\section*{Disordered-state peak and spinodal of a symmetric diblock resist}

A melt of symmetric diblock chains scatters X-rays even without an ordered pattern, because its local composition fluctuates and the two blocks differ in scattering length density. The problems below derive the peak position, the peak height and the value of $\chi N$ at which the height diverges.

\textbf{Premises and conventions.}
\begin{itemize}
\item Each chain has $N$ segments, $N/2$ of type A followed by $N/2$ of type B. All segments have the same volume $v_0$ and the same statistical length $b$.
\item The melt is isotropic, incompressible and free of surface fields. Without interactions the chains are Gaussian.
\item The interaction energy is $k_BT\chi\int\phi_A\phi_B\,d^3r/v_0$, so $\chi$ refers to one segment. It depends on neither $q$ nor composition.
\item With $M$ segments in the sample and $q\neq0$, the structure factor is
\begin{equation}
S(q)=\frac1M\Big\langle\Big|\sum_{i\in A}e^{i\mathbf q\cdot\mathbf r_i}\Big|^2\Big\rangle .
\end{equation}
\item $R_g^2=Nb^2/6$ and $x=q^2R_g^2$.
\end{itemize}

\subsection*{Problem 1. Correlations within one ideal chain}
Treat the chain as continuous. Find the correlator $s$ of a block with itself and the correlator $c$ between the two blocks, both per segment of the melt.

\textbf{Solution.} Two segments separated by $n$ steps have a Gaussian distance distribution with mean square $nb^2$, so
\begin{equation}
\langle e^{i\mathbf q\cdot(\mathbf r_i-\mathbf r_j)}\rangle=e^{-q^2b^2|i-j|/6}=e^{-x|i-j|/N}.
\end{equation}
Different ideal chains are uncorrelated, so the sum over the melt is $M/N$ times the sum over one chain. With $u=i/N$ and $v=j/N$ the sums become integrals:
\begin{equation}
s=N\int_0^{1/2}\!\!\int_0^{1/2}e^{-x|u-v|}\,du\,dv=\frac{2N}{x^2}\left(\frac x2+e^{-x/2}-1\right),
\end{equation}
\begin{equation}
c=N\int_0^{1/2}\!\!du\int_{1/2}^{1}\!\!dv\;e^{-x(v-u)}=\frac{N}{x^2}\left(1-e^{-x/2}\right)^2 .
\end{equation}
Their difference is
\begin{equation}
s-c=\frac{N}{x^2}\,h(x),\qquad h(x)=x-3+4e^{-x/2}-e^{-x}.
\end{equation}

\subsection*{Problem 2. Interactions and incompressibility}
Use the random-phase approximation: each segment responds as in an ideal chain, but to the external field plus the mean field of the other segments. Find $S(q)$ and relate it to the X-ray intensity.

\textbf{Solution.} Let a weak field $u\cos(\mathbf q\cdot\mathbf r)$, in units of $k_BT$, act on the A segments. The volume fractions change by $\psi_A\cos(\mathbf q\cdot\mathbf r)$ and $\psi_B\cos(\mathbf q\cdot\mathbf r)$. Incompressibility demands $\psi_B=-\psi_A=-\psi$, and a pressure field of amplitude $p$, equal for both types, enforces it. The total field amplitudes are
\begin{equation}
w_A=u-\chi\psi+p,\qquad w_B=\chi\psi+p .
\end{equation}
The ideal chains respond linearly:
\begin{equation}
\psi=-(s\,w_A+c\,w_B),\qquad -\psi=-(c\,w_A+s\,w_B).
\end{equation}
Adding the two equations gives $(s+c)(w_A+w_B)=0$. Since $s$ and $c$ are integrals of positive functions, $w_B=-w_A$, and therefore $w_A=(w_A-w_B)/2=(u-2\chi\psi)/2$. The first response equation becomes
\begin{equation}
\psi=-\frac{s-c}{2}\,(u-2\chi\psi).
\end{equation}
The fluctuation-response theorem states $\psi=-S(q)\,u$. Solving for $\psi$ and inserting $s-c$ from Problem 1 yields
\begin{equation}
\frac1{S(q)}=\frac{2}{s-c}-2\chi=\frac{F(x)}{N}-2\chi,\qquad F(x)=\frac{2x^2}{h(x)} .
\end{equation}

For X-rays, let $\Delta\rho$ be the difference in scattering length density between A and B. The density fluctuation is $\Delta\rho\,\delta\phi_A$, and its Fourier amplitude is $\Delta\rho\,v_0$ times the sum in the definition of $S$. Dividing the squared amplitude by the volume $Mv_0$ gives the cross section per volume,
\begin{equation}
\frac{d\Sigma}{d\Omega}=(\Delta\rho)^2\,v_0\,S(q).
\end{equation}
At fixed $\Delta\rho$ the contrast scales the curve and leaves the peak position unchanged.

\subsection*{Problem 3. The peak position}
Show that $F$ has a single minimum for $x>0$ and locate it.

\textbf{Solution.} First take the two ends. For small $x$, $h\to x^3/12$ and $F\to24/x$. For large $x$, $h\to x$ and $F\to2x$. Thus $F$ grows without bound at both ends.

Between them, differentiate $1/F=h/(2x^2)$:
\begin{equation}
\frac{d}{dx}\frac1F=\frac{k(x)}{2x^3},\qquad k=xh'-2h=6-x-(2x+8)e^{-x/2}+(x+2)e^{-x}.
\end{equation}
Here $k(0)=k'(0)=0$, and
\begin{equation}
k''(x)=x\,h'''(x)=x\,e^{-x/2}\left(e^{-x/2}-\tfrac12\right).
\end{equation}
This is positive for $0<x<2\ln2$ and negative beyond. So $k'$ first rises from zero and then falls steadily towards its limit $-1$, crossing zero once. Hence $k$ rises from zero, turns over and falls to $-\infty$, crossing zero once at some $x^*>0$. There $1/F$ changes from rising to falling, so $F$ has its only minimum. The numerical root is
\begin{equation}
x^*=3.785,\qquad q^*R_g=\sqrt{x^*}=1.946.
\end{equation}
Since $\chi$ does not depend on $q$, it shifts $1/S$ by the same amount at every $q$. The peak of $S$ therefore stays at $q^*$ for every $\chi$ in the disordered state.

\subsection*{Problem 4. The spinodal}
Find the value of $\chi N$ at which $S(q^*)$ diverges, and show that the homogeneous melt is unstable beyond it.

\textbf{Solution.} At the minimum $k=0$, so $h=x^*h'/2$. With $h'=(1-e^{-x/2})^2$,
\begin{equation}
F^*=F(x^*)=\frac{4x^*}{\left(1-e^{-x^*/2}\right)^2}.
\end{equation}
The peak height is $S(q^*)=N/(F^*-2\chi N)$. It diverges when $\chi N$ rises to
\begin{equation}
(\chi N)_s=\frac{F^*}{2}=\frac{2x^*}{\left(1-e^{-x^*/2}\right)^2}=10.495.
\end{equation}

For the stability, consider the free energy per segment, in units of $k_BT$, of a composition wave of amplitude $\psi$ in the field $u$:
\begin{equation}
f=\frac{\psi^2}{4S(q)}+\frac{u\psi}{2}.
\end{equation}
Its stationary point is $\psi=-S(q)u$, as the response requires. Without the field, the cost of the wave is $\psi^2/(4S)$. For $\chi N<(\chi N)_s$ this cost is positive at every $q$. For $\chi N>(\chi N)_s$ it is negative at $q^*$, and the wave lowers the free energy. The value $(\chi N)_s$ is thus the spinodal of this mean-field model.

The peak becomes higher and narrower as $\chi N$ rises towards $(\chi N)_s$, while its position stays at $q^*R_g=1.946$. Plotted is $S(q)/N$ of the continuous chain against $qR_g$, with $\chi N$ held at the labelled value along each curve.

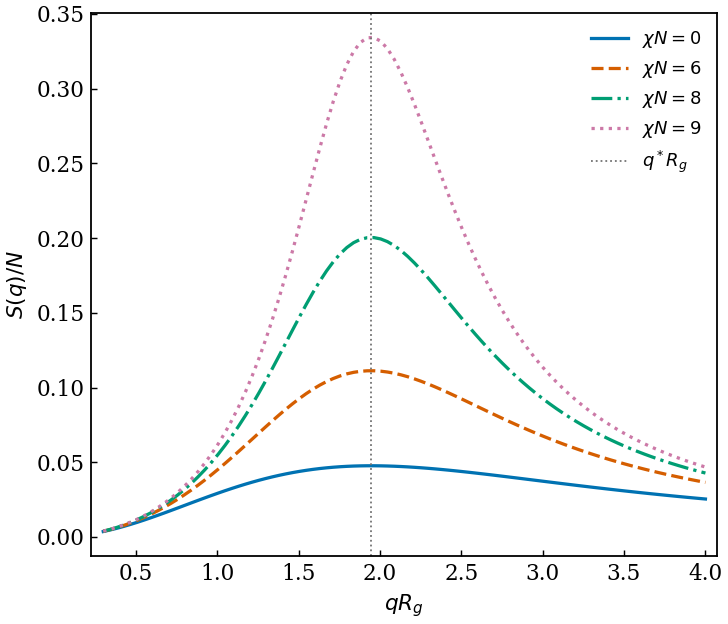

\subsection*{Problem 5. A chain of separate beads}
Problem 1 replaced sums by integrals. Keep the sums for an even number $N$ of beads joined by Gaussian bonds, and find the function that replaces $F$.

\textbf{Solution.} Let $t=e^{-x/N}$, with $x=Nq^2b^2/6$ as before. Give A beads the sign $\sigma_i=+1$ and B beads $\sigma_i=-1$. Then
\begin{equation}
s-c=\frac{Q}{2N},\qquad Q=\sum_{i,j=1}^{N}\sigma_i\sigma_j\,t^{|i-j|}.
\end{equation}
A block of $m=N/2$ beads contributes
\begin{equation}
D=m\,\frac{1+t}{1-t}-\frac{2t(1-t^m)}{(1-t)^2},
\end{equation}
and the sum over pairs with one bead in each block is $C=t(1-t^m)^2/(1-t)^2$. From $Q=2D-2C$,
\begin{equation}
Q=N\,\frac{1+t}{1-t}-\frac{2t\left(3-4t^{N/2}+t^N\right)}{(1-t)^2}.
\end{equation}
The response argument of Problem 2 uses $s$ and $c$ without reference to how they were summed. It therefore holds here with
\begin{equation}
F_N(x)=\frac{4N^2}{Q}.
\end{equation}
For $N\to\infty$ at fixed $x$, $1-t\to x/N$ and $Q\to2N^2h(x)/x^2$, which returns $F_N\to F$.

\subsection*{Problem 6. A polystyrene-polydimethylsiloxane resist with $N=30$}
Model a symmetric polystyrene-polydimethylsiloxane diblock as a chain of $N=30$ equal segments. Assume a segment length $b=0.7$ nm and an interaction parameter $\chi(T)=\chi_0+B/T$, with assumed values $\chi_0=0.03$ and $B=130$ K. Find the spinodal temperature, and the position, height and width of the peak at $T=450$ K. Then repeat the spinodal with beads.

\textbf{Solution.} All lengths and temperatures below belong to this model, since they rest on the assumed parameters.

\emph{Position.} The radius of gyration is $R_g=b\sqrt{N/6}=1.57$ nm. The peak lies at
\begin{equation}
q^*=\frac{\sqrt{x^*}}{R_g}=1.24\ \mathrm{nm}^{-1},
\end{equation}
which corresponds to a composition wave of period $2\pi/q^*=5.05$ nm.

\emph{Spinodal.} The threshold per segment is $\chi_s=(\chi N)_s/N=0.3498$. Setting $\chi(T_s)=\chi_s$ gives
\begin{equation}
T_s=\frac{B}{\chi_s-\chi_0}=406.5\ \mathrm{K}.
\end{equation}
Because $B>0$, $\chi$ falls on heating, and the model melt is disordered above $T_s$. The chosen temperature lies in that range.

\emph{Height.} At $T=450$ K, $\chi=0.3189$ and $\chi N=9.567$, so
\begin{equation}
S(q^*)=\frac{1}{F^*/N-2\chi}=16.2.
\end{equation}

\emph{Width.} At half height $1/S$ is twice its peak value, which means
\begin{equation}
F(x)=2F^*-2\chi N .
\end{equation}
By Problem 3 there is one solution on each side of $x^*$. They are $x_-=2.25$ and $x_+=6.27$, and the full width at half maximum is
\begin{equation}
\Delta q=\frac{\sqrt{x_+}-\sqrt{x_-}}{R_g}=0.642\ \mathrm{nm}^{-1}.
\end{equation}

\emph{Beads.} Minimising $F_N$ numerically over $1\le x\le10$ gives the values in the second column.

\begin{center}
\begin{tabular}{lcc}
 & continuous chain & 30 beads\\ \hline
$\sqrt{x}$ at the minimum & 1.946 & 1.953\\
$\chi N$ at the divergence & 10.495 & 10.432\\
$T_s$ (K) & 406.5 & 409.2
\end{tabular}
\end{center}

The two thresholds in $\chi N$ differ by 0.60\,\%. The model melt at 450 K lies above both spinodal temperatures.